**Student:** I have data, made for this exercise, on a vanadium impurity in 4H-SiC. With orbitals frozen, switching on an on-site hybrid raises a defect level by $A=$ 0.31 eV when it is empty and lowers it by $B=$ 0.77 eV when it is filled. Each shift has standard error $\sigma=$ 0.02 eV, the dielectric constant is $\varepsilon_\infty=$ 6.5 ± 0.2, and the errors are independent. I should extract a Hubbard $U$, but a hybrid contains none!

**Lecturer:** Let's find it. Let $n^s$ be the d-shell occupation matrix for spin $s$, and $N_s=\mathrm{Tr}\,n^s$. Average spherically: in its eigenbasis, set every bare direct integral, self-terms included, to $F^0$, and every exchange integral between different orbitals to $J^0$. Distinct pairs carry the weight $N_s^2-\mathrm{Tr}(n^s)^2$, so the Fock exchange is

$$E_x^{\rm F}=-\tfrac12\sum_s\left[(F^0-J^0)\,\mathrm{Tr}(n^s)^2+J^0N_s^2\right].$$

Model the shell's semilocal exchange by the fully localised form $E_x^{\rm FL}$: the same expression with $\mathrm{Tr}(n^s)^2$ replaced by $N_s$, its value for occupations 0 or 1. Exchanging a fraction $a$ of it for Fock exchange adds

$$\Delta E=a\left(E_x^{\rm F}-E_x^{\rm FL}\right)=\frac{U_{\rm eff}}2\sum_s\mathrm{Tr}\left[n^s-(n^s)^2\right],\qquad U_{\rm eff}=a(F^0-J^0).$$

That is DFT+$U$.

**Student:** Formally. What does it correct?

**Lecturer:** Take a one-orbital shell, so that $J^0$ drops out, with occupation $f$ in one spin. Its Hartree energy $F^0f^2/2$ and localised exchange $-F^0f/2$ leave the self-interaction $-F^0(f-f^2)/2$. Adding $\Delta E$ removes the fraction $a$ of it.

**Student:** But the slope $U_{\rm eff}(\tfrac12-f)$ gives equal and opposite shifts for empty and filled orbitals. Mine are unequal.

**Lecturer:** Because your defect state is only partly d. Assume it overlaps one eigenorbital of $n^s$, with weight $w$, and that this orbital's remaining weight lies in filled valence states. With $q$ electrons in the level, the eigenvalue is $n=1-w+wq$. By Janak's theorem the level shifts by

$$\frac{d\,\Delta E}{dq}=U_{\rm eff}\,w\left(\tfrac12-n\right).$$

Setting $q=0$ and $q=1$ gives $A=U_{\rm eff}w(w-\tfrac12)$ and $B=U_{\rm eff}w/2$. Hence $A+B=U_{\rm eff}w^2$, and

$$w=\frac{A+B}{2B},\qquad U_{\rm eff}=\frac{4B^2}{A+B}.$$

**Student:** Two data, two unknowns: the fit proves nothing. How well are they even determined?

**Lecturer:** It determines the parameters within the model. Differentiate, using $A/B=2w-1$:

$$dw=\frac{dA-(2w-1)\,dB}{2B},\qquad \frac{dU_{\rm eff}}{U_{\rm eff}}=\frac{-dA+(4w-1)\,dB}{A+B}.$$

To first order, independent errors add in quadrature:

$$\sigma_w=\frac{\sigma}{2B}\sqrt{1+(2w-1)^2},\qquad \frac{\sigma_U}{U_{\rm eff}}=\frac{\sigma}{A+B}\sqrt{1+(4w-1)^2}.$$

So $w=$ 0.701 ± 0.014 and $U_{\rm eff}=$ 2.20 ± 0.08 eV, a relative error of 3.8%.

**Student:** Suppose my energy zeros were misaligned.

**Lecturer:** A common offset $b$ in both level shifts means $dA=b$ and $dB=-b$, so $dU_{\rm eff}/U_{\rm eff}=-4wb/(A+B)$. For $b=\sigma$, the inferred $U_{\rm eff}$ falls by 5.2%, more than the independent error.

Why does a common offset cost so much? The plot shows the $U_{\rm eff}$ that each shift requires at a given weight, $A/[w(w-\tfrac12)]$ and $2B/w$, for $A=$ 0.31 eV and $B=$ 0.77 eV and with each moved by $\pm\sigma=\pm$0.02 eV; the central curves cross at $w=$ 0.701 and $U_{\rm eff}=$ 2.20 eV. An offset $b=\sigma$ takes you to the crossing of $A+\sigma$ with $B-\sigma$, the lowest corner of the region between the outer curves, where both changes push $U_{\rm eff}$ down.

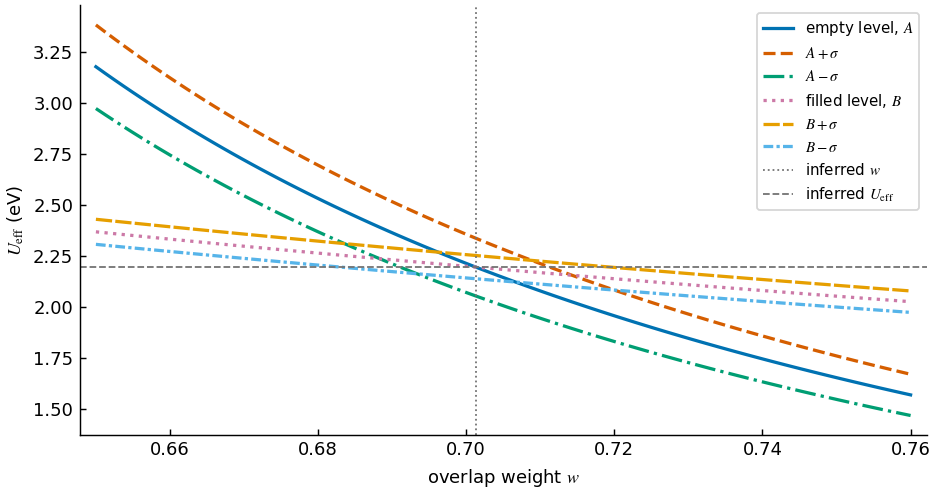

**Student:** And can the shifts separate $a$ from the integrals?

**Lecturer:** No, they contain just the product $a(F^0-J^0)$. Add the premise $a=1/\varepsilon_\infty$, which screens the bare interaction as a uniform dielectric would. Then $a=$ 0.154, and $D=F^0-J^0=\varepsilon_\infty U_{\rm eff}$ has the error

$$\frac{\sigma_D}{D}=\sqrt{\left(\frac{\sigma_U}{U_{\rm eff}}\right)^2+\left(\frac{\sigma_\varepsilon}{\varepsilon_\infty}\right)^2}.$$

The model's bare difference is $D=$ 14.3 ± 0.7 eV. Adding the same constant to $F^0$ and $J^0$ changes neither shift, so these data cannot fix them separately.